Student: You claim that on the AHL face of an hcp crystal every band sticks to another one. Which symmetry does that? I see nothing on the face that should forbid a gap.

Lecturer: Let us fix a system first. Take a model wiring metal that is nonmagnetic and has the hcp structure, with lattice constants a and c and the c axis along z. Put the origin midway between the two atoms of the cell. They sit at d = (0, a/√3, c/4) and −d. The AHL face is the plane kz = π/c.

Now apply the twofold screw S: (x, y, z) → (−x, −y, z + c/2). It takes d to −d + (0, 0, c) and −d to d. So S exchanges the two sublattices and is a symmetry of the crystal. The other symmetry is time reversal T, because the metal is nonmagnetic.

Student: S sends (kx, ky) to (−kx, −ky). At a general point of the face it leads to a different k, so it can't pair states at the same k.

Lecturer: S alone can't. T reverses all of k, so the product Θ = TS sends (kx, ky, kz) to (kx, ky, −kz). At kz = π/c the image is −π/c, which differs by the reciprocal vector 2π/c along z. Θ therefore returns every k of the face to itself.

FIRST DERIVATION: AN ANTIUNITARY OPERATOR WITH SQUARE −1

Student: Fine, but returning to the same k doesn't prove that I get a new state. Θψ could be ψ again, up to a phase.

Lecturer: That is decided by Θ². Start without spin. My convention is (Sψ)(r) = ψ(S⁻¹r). Then S² shifts a function by c along z, and a Bloch function obeys ψ(r − c ẑ) = exp(−i kz c) ψ(r). T is complex conjugation, so T² = 1 and T commutes with S. Hence

Θ² = T²S² = exp(−i kz c) = exp(−iπ) = −1 on the face.

Student: Multiply Θ by a phase and the minus sign goes away.

Lecturer: Try it. Θ is antiunitary, so (e^{iα}Θ)(e^{iα}Θ) = e^{iα}e^{−iα}Θ² = Θ². The sign stays.

Now use the rule for antiunitary operators, ⟨Θf|Θh⟩ = ⟨h|f⟩, with f = ψ and h = Θψ:

⟨Θψ|Θ²ψ⟩ = ⟨Θψ|ψ⟩.

Since Θ²ψ = −ψ, the left side is −⟨Θψ|ψ⟩. So ⟨Θψ|ψ⟩ = 0. The two states are orthogonal, and because Θ commutes with the Hamiltonian H they have the same energy.

Student: That gives at least two. Why not three?

Lecturer: Take a third state φ of the same level, orthogonal to ψ and Θψ. The same rule gives ⟨Θψ|Θφ⟩ = ⟨φ|ψ⟩ = 0 and ⟨Θ²ψ|Θφ⟩ = ⟨φ|Θψ⟩ = 0. So Θφ is orthogonal to the first pair, and by the argument above also to φ. States leave the level in twos, and its degeneracy is even.

Student: With spin, T² = −1. Your sign flips and the argument collapses.

Lecturer: A second sign flips with it. On spin ½, S includes the rotation by π about z, exp(−iπσz/2) = −iσz, whose square is −1. T = iσy K, with K the complex conjugation, still commutes with this rotation. So

Θ² = (−1) · (−1) · exp(−i kz c) = −1 on the face.

You can see it in the spin part alone: iσy K (−iσz) = −iσx K, and this squares to +1. The minus sign comes from the half translation in both cases.

Student: Then spin–orbit coupling changes nothing?

Lecturer: It changes what is paired. Without the coupling, the pairs are orbital pairs. Each orbital may carry either spin, so the level holds four spinor states. With it, ψ is a spinor, and the theorem promises two.

The method of invariants shows what may happen to the four. Let Pauli matrices τ act on the orbital pair and σ on spin. In a suitable basis Θ is iτy σx K, up to a phase. Its orbital part iτy K reverses τx, τy and τz. Its spin part σx K keeps σx and σy and reverses σz. A Hermitian 4 × 4 matrix that commutes with Θ is therefore a real combination of

1, σx, σy, τxσz, τyσz, τzσz.

Without spin–orbit coupling no σ may appear, so the identity is left and nothing splits. With the coupling, a term such as τzσz is allowed by Θ. Its eigenvalues are +1 and −1, each twice. The quartet may break into two pairs, and no pair may break.

SECOND DERIVATION: THE SECULAR DETERMINANT IN PLANE WAVES

Student: I'd like to see it without antiunitary operators. Give me a matrix to diagonalise.

Lecturer: Take a local crystal potential and expand it,

V(r) = Σ V(G, l) exp(i G·r + 2πi l z/c),

where G is the in-plane part of a reciprocal vector and l an integer. Two facts about V suffice.

V is real: V(−G, −l) = V(G, l)*.
V is unchanged by S: V(−G, l) = (−1)^l V(G, l), since the half translation contributes exp(iπl).

Together they give V(G, −l) = (−1)^l V(G, l)*.

On the face, the plane waves have wave vectors q = (k∥ + G, (2l + 1)π/c), where k∥ = (kx, ky). Reversing the z component gives a partner q̄, with the same G and with l replaced by −l − 1. No q is its own partner, because 2l + 1 is odd.

Student: The partners have the same kinetic energy. The potential couples them to everything else, though.

Lecturer: It does so in a matched way. The element between q and q′ is V(G − G′, l − l′). For the partners the second argument changes sign, so

H(q̄, q̄′) = (−1)^(l − l′) H(q, q′)*.

Define a matrix J whose nonzero elements are J(q̄, q) = (−1)^l. Then the relation reads HJ = JH*. Now exchange the indices: J(q, q̄) = (−1)^(−l−1) = −(−1)^l. So J is antisymmetric.

Student: And where is the degeneracy?

Lecturer: In the determinant. H is Hermitian, so H* equals its transpose Hᵀ. Let A = (H − E)J. Then

Aᵀ = Jᵀ(Hᵀ − E) = −J(H* − E) = −(H − E)J = −A.

The determinant of an antisymmetric matrix of even size is the square of a polynomial in its elements, the Pfaffian. Each pair of partners contributes a factor 1 to det J, so

det(H − E) = det A = [Pf A]².

Every root E has even multiplicity. For a Hermitian matrix that is the number of independent eigenvectors.

Student: Your matrix is infinite, and determinants of infinite matrices worry me.

Lecturer: Keep the plane waves with |q| below a cutoff. Partners have equal |q|, so the set stays closed and the proof holds at each cutoff. If the levels converge as the cutoff grows, equal levels converge to equal limits.

Student: And spin–orbit coupling?

Lecturer: It adds (ħ/4m²c₀²) σ·(∇V × p), with c₀ the speed of light. In plane waves this is iΛ V(G − G′, l − l′) σ·(q × q′), where Λ = ħ²/(4m²c₀²). Reversing the z components of q and q′ reverses the x and y components of q × q′ and keeps the third. Comparing with the complex conjugate, one finds

H(q̄, q̄′) = (−1)^(l − l′) σx H(q, q′)* σx.

So J is replaced by J ⊗ σx. Since σx is symmetric, the product is still antisymmetric. Its determinant is again 1, because the number of plane waves is even. The characteristic polynomial is again a square, now for spinor states.

A FOUR-WAVE CHECK

Student: Show me numbers, including the splitting of the quartet.

Lecturer: Keep four plane waves. With p = π/c and g = 4π/(√3 a), they are

q₁ = (kx, ky, p), q₂ = (kx, ky, −p), q₃ = (kx, ky + g, p), q₄ = (kx, ky + g, −p).

Inversion through the origin makes the coefficients of V real. The part of V that couples these waves is 2u cos(gy) − 4w sin(gy) sin(2πz/c), with u and w real. S reverses both sines, so this part is invariant. In the order q₁ to q₄,

H =
[ e₁, 0, u, −w ]
[ 0, e₁, w, u ]
[ u, w, e₂, 0 ]
[ −w, u, 0, e₂ ],

where e₁ and e₂ are the kinetic energies. Its determinant is a square,

det(H − E) = [(E − e₁)(E − e₂) − u² − w²]²,

so E = (e₁ + e₂)/2 ± √[(e₁ − e₂)²/4 + u² + w²], each level twice.

Use assumed parameters: a = 2.7 Å, c = 4.3 Å, u = 0.8 eV and w = 1.1 eV, with the free-electron mass. At kx = 0.3 Å⁻¹ and ky = −1.2 Å⁻¹ the orbital levels are 7.330 eV and 11.34 eV, each double.

Student: Perhaps your four waves are degenerate for every kz.

Lecturer: Move to kz = 0.9 π/c at the same kx and ky. Now q₁ and q₂ have different kinetic energies, and the lower two levels lie 0.675 eV apart.

Orbital energy E is plotted here against kz for the four-wave model without spin–orbit coupling, with kx = 0.3 Å⁻¹, ky = −1.2 Å⁻¹ and the assumed a, c, u and w held fixed. The four levels meet in two pairs at kz = π/c and separate on either side of the face.

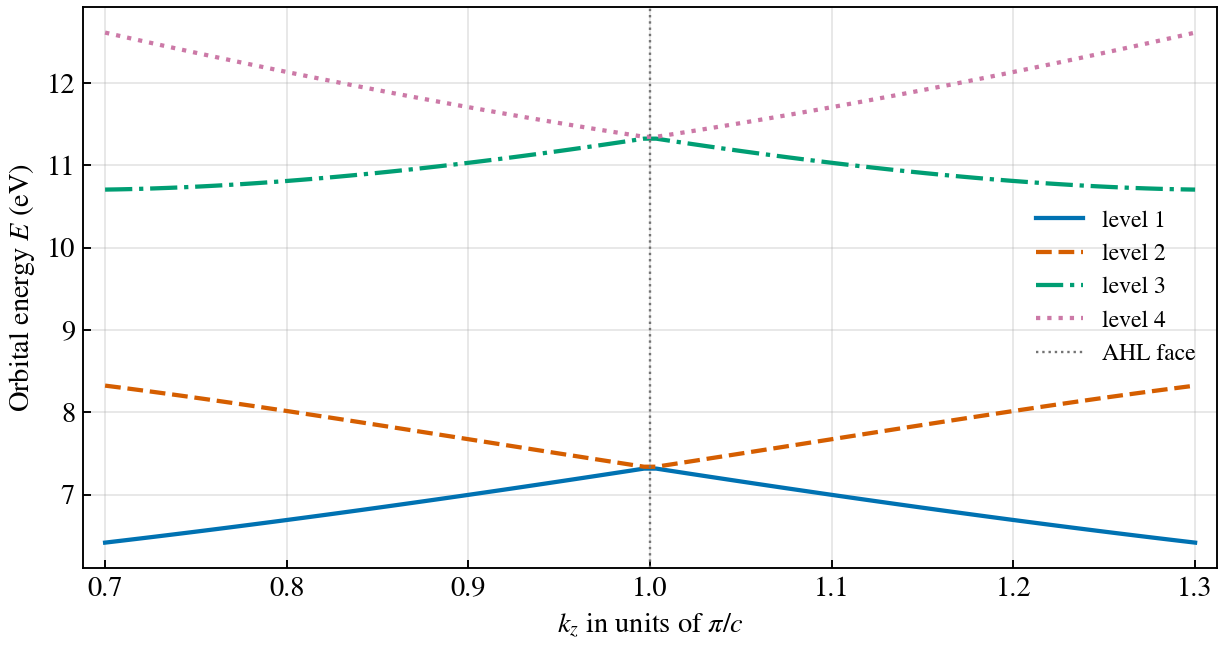

Now switch on the coupling, with Λ as a free parameter of the model. Write s = 2ky + g. The cross products are

q₁ × q₃ = (−pg, 0, g kx)
q₁ × q₄ = (−ps, 2p kx, g kx)
q₂ × q₃ = (ps, −2p kx, g kx)
q₂ × q₄ = (pg, 0, g kx).

Call B the block of H that links q₁, q₂ to q₃, q₄. Its elements are those of the spinless block, each multiplied by 1 + iΛ σ·(q × q′). Eliminating the amplitudes on q₃ and q₄ shows that (E − e₁)(E − e₂) is an eigenvalue of BB†. Multiplying out gives

BB† = D − δ τyσz,
D = u²[1 + Λ²g²(p² + kx²)] + w²[1 + Λ²(p²s² + 4p²kx² + g²kx²)],
δ = 4uwΛ²p²g kx,

where τ now acts on the pair q₁, q₂. The term τyσz is one of the six invariants. Its eigenvalues are ±1, each twice, so

E = (e₁ + e₂)/2 ± √[(e₁ − e₂)²/4 + D ± δ],

with the two signs independent and each of the four energies twofold. For an assumed Λ of 0.1 Å², the lower quartet splits into two pairs 7.53 meV apart.

Student: At kx = 0 your δ vanishes. Then I have four again.

Lecturer: Yes. That is the line A–L, along y, and in this model the quartet survives there. So "pairs" is what Θ guarantees at each k. It sets no upper limit at special points.

Student: One more objection. This crystal has inversion P. With spin, PT fixes every k and squares to −1, so spinors are paired throughout the zone. What has the screw added?

Lecturer: With spin–orbit coupling, it adds no degeneracy at a point where the levels are plain pairs, as in the model at kx ≠ 0. Without the coupling, PT squares to +1 on orbitals and forces no orbital pair. There the sticking on the face is the work of TS. In a crystal that has S and T but lacks P, TS still secures the spinor pairs on the face.

WHAT EACH ROUTE ASSUMES

Student: So which assumptions am I signing up to?

Lecturer: The first route assumes that H commutes with lattice translations, with S and with T, and that ψ is a one-electron Bloch state with kz = π/c. It needs no form of the potential, so a nonlocal one with these symmetries is covered.

The second route assumes a real local potential invariant under S, the kinetic energy p²/2m, and, with spin, the coupling σ·(∇V × p). It also assumes that the levels converge with the cutoff. In return it needs neither an antiunitary operator nor the orthogonality argument.

Neither proof uses inversion, the sixfold character of the axis, or weak coupling. On the plane kz = π/c of a crystal that meets either set of premises, every level has even degeneracy: in orbital states without spin–orbit coupling, in spinor states with it.